## Leave-one-site-out error without refitting

Let $y=(y_1,\dots,y_n)^T$ be the $x$ components of the overlay residuals at $n$ marks, after subtraction of a linear model whose coefficients are known independently of these readings. The premises are:

- $y$ is Gaussian with zero mean.
- Its covariance is $K=C+\sigma_n^2 I$. Here $C$ is the covariance of the underlying spatial field, and $\sigma_n^2>0$ is the variance of measurement noise that is independent between marks and independent of the field.
- $K$ is fixed. Its parameters stay the same when a mark is left out.

Since $C$ is positive semidefinite, $K$ is positive definite and has an inverse $P=K^{-1}$. Let $\mu_i$ be the mean of $y_i$ conditional on all the other readings, and define the leave-one-out error as reading minus prediction, $e_i=y_i-\mu_i$. Let $s_i^2$ be the corresponding conditional variance of the reading $y_i$, noise included. The general statement is

$$
e_i=\frac{(Py)_i}{P_{ii}},\qquad s_i^2=\frac{1}{P_{ii}} .
$$

### Proof for any number of marks

Order the marks so that mark $i$ comes first, and write

$$
K=\begin{pmatrix}K_{ii}&k^T\\ k&K_-\end{pmatrix},\qquad y=\begin{pmatrix}y_i\\ y_-\end{pmatrix}.
$$

The Gaussian conditioning rule gives

$$
\mu_i=k^TK_-^{-1}y_-,\qquad s_i^2=K_{ii}-k^TK_-^{-1}k .
$$

Consider the row vector $r=s_i^{-2}\,(1,\,-k^TK_-^{-1})$. Its product with the first column of $K$ is $s_i^{-2}(K_{ii}-k^TK_-^{-1}k)=1$, and its product with the remaining columns is $s_i^{-2}(k^T-k^T)=0$. Hence $r$ is the first row of $P$. Its first entry gives $P_{ii}=1/s_i^2$, and its product with $y$ gives $(Py)_i=(y_i-\mu_i)/s_i^2$. Division of the second result by the first proves the statement.

### The smallest model: three marks in a row

With two marks, each prediction uses one reading, and $K_-$ is a single number. Three marks are the smallest case in which $K_-$ is a matrix with off-diagonal elements. Place them on a line with equal spacing $d$, and let the field have variance $\sigma_f^2$ and correlation $e^{-|x-x'|/\ell}$. With $\rho=e^{-d/\ell}$,

$$
K=\begin{pmatrix}v&p&q\\ p&v&p\\ q&p&v\end{pmatrix},\qquad v=\sigma_f^2+\sigma_n^2,\quad p=\sigma_f^2\rho,\quad q=\sigma_f^2\rho^2 .
$$

**Direct route: delete a mark and predict it.** Without the centre mark, the two remaining readings enter symmetrically. The weight $a$ of each obeys $(v+q)a=p$, so

$$
e_2=y_2-\frac{p\,(y_1+y_3)}{v+q},\qquad s_2^2=v-\frac{2p^2}{v+q}.
$$

Without the left mark, the weights $b$ of $y_2$ and $g$ of $y_3$ obey $vb+pg=p$ and $pb+vg=q$. Their solution is

$$
b=\frac{p(v-q)}{v^2-p^2},\qquad g=\frac{vq-p^2}{v^2-p^2},
$$

and therefore

$$
e_1=y_1-b\,y_2-g\,y_3,\qquad s_1^2=v-bp-gq .
$$

Reflection of the row gives $e_3=y_3-b\,y_2-g\,y_1$ and $s_3^2=s_1^2$.

**Short route: invert once.** Let $\Delta=v^2+vq-2p^2$. The determinant is $\det K=(v-q)\Delta$, and the cofactors give

$$
P=\frac{1}{(v-q)\Delta}
\begin{pmatrix}
v^2-p^2&-p(v-q)&p^2-vq\\
-p(v-q)&v^2-q^2&-p(v-q)\\
p^2-vq&-p(v-q)&v^2-p^2
\end{pmatrix}.
$$

For the centre mark,

$$
(Py)_2=\frac{(v+q)y_2-p(y_1+y_3)}{\Delta},\qquad P_{22}=\frac{v+q}{\Delta}.
$$

The ratio $(Py)_2/P_{22}$ is the directly derived $e_2$, and $1/P_{22}=\Delta/(v+q)$ is the directly derived $s_2^2$. For the left mark, division of the first row of $P$ by $P_{11}$ gives $(1,-b,-g)$, which reproduces $e_1$. Its variance is

$$
\frac{1}{P_{11}}=\frac{(v-q)\Delta}{v^2-p^2}=v-bp-gq=s_1^2 .
$$

Thus each row of $P$, scaled to a unit diagonal element, contains the prediction weights with reversed sign.

The weight $g$ also shows the role of noise. Substitution gives $vq-p^2=\sigma_f^2\sigma_n^2\rho^2$. If $\sigma_n$ tends to zero at fixed $\rho<1$, then $g$ tends to zero, and the prediction at an end mark uses its neighbour alone. With noise, the far mark receives a positive weight.

### Numbers

Take a spacing of 20 mm, an assumed correlation length $\ell$ of 40 mm, an assumed field standard deviation $\sigma_f$ of 3 nm and an assumed noise standard deviation $\sigma_n$ of 1 nm. Then $\rho$ = 0.607, and the weights are $a$ = 0.410, $b$ = 0.520 and $g$ = 0.0472. For three made-up readings the formulas give the following values, all in nm except the last column.

| Mark | Reading $y_i$ | Prediction $\mu_i$ | Error $e_i$ | Standard deviation $s_i$ | $e_i/s_i$ |
|---|---:|---:|---:|---:|---:|
| 1 | 2.4 | 1.78 | 0.617 | 2.65 | 0.233 |
| 2 | 3.5 | 0.656 | 2.84 | 2.35 | 1.21 |
| 3 | −0.8 | 1.93 | −2.73 | 2.65 | −1.03 |

The centre mark has the smaller predictive standard deviation in this model. Numerical inversion of the full matrix $K$ gives the same errors and variances as the deletion formulas.

### What the validation numbers mean

**Reading and field.** The variance $s_i^2$ refers to a new noisy reading. The noise at mark $i$ is independent of the field and of the other readings, so the conditional variance of the field itself is $s_i^2-\sigma_n^2$. At the centre mark its square root is 2.13 nm.

**Error and fit residual.** If mark $i$ is kept, the conditional mean of the field at all marks is $CPy$. The fit residual is then

$$
y-CPy=(K-C)Py=\sigma_n^2Py,
$$

whose component $i$ equals $(\sigma_n^2/s_i^2)\,e_i$. Since $s_i^2-\sigma_n^2$ is a variance and cannot be negative, the fit residual never exceeds the leave-one-out error in magnitude. At the centre mark it is 0.515 nm, against a leave-one-out error of 2.84 nm.

The plot below shows both quantities at the centre mark as functions of $\sigma_n$, with the three readings of the table, $d$ = 20 mm, $\ell$ = 40 mm and $\sigma_f$ = 3 nm held fixed. As $\sigma_n$ tends to zero, the fit residual vanishes, while the leave-one-out error stays well above zero. With increasing noise the fit residual approaches the leave-one-out error from below.

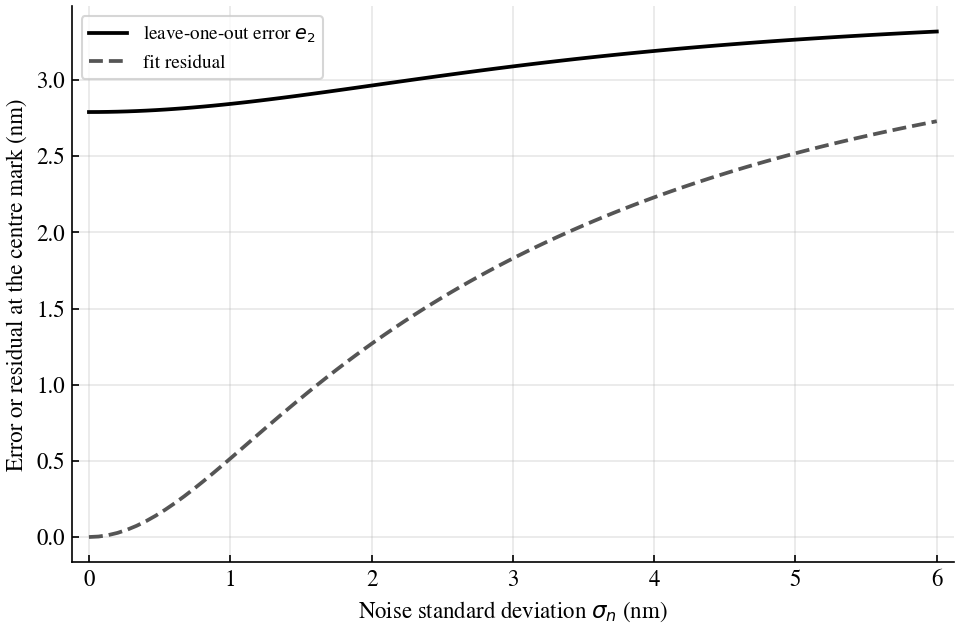

**Correlation between errors.** Let $S$ be the diagonal matrix with elements $s_i^2$. Then $e=SPy$, and its covariance is $SPKPS=SPS$. Each ratio $e_i/s_i$ therefore has unit variance, but different ratios have correlation $P_{ij}/\sqrt{P_{ii}P_{jj}}$. For marks 1 and 2 this is

$$
\frac{-p(v-q)}{\sqrt{(v^2-p^2)(v^2-q^2)}},
$$

or −0.462 with the parameters above. The standardised errors are not independent samples.

### From three marks to 200

The proof places no restriction on the number or positions of the marks. For $n$ = 200 overlay residuals, one matrix $P$ supplies every $e_i$ and $s_i$. Direct deletion, if each $K_-$ is inverted separately, takes 200 inversions of matrices with 199 rows. If inversion of a matrix with $m$ rows is counted as $m^3$ operations, the inversions in the direct route cost

$$
\frac{n(n-1)^3}{n^3}=\frac{(n-1)^3}{n^2}
$$

times as much as the single inversion, a factor of 197.

The saving rests on the fixed covariance. If the parameters were estimated again after each deletion, $k$ and $K_-$ would no longer be blocks of the same $K$, and the block proof would not apply.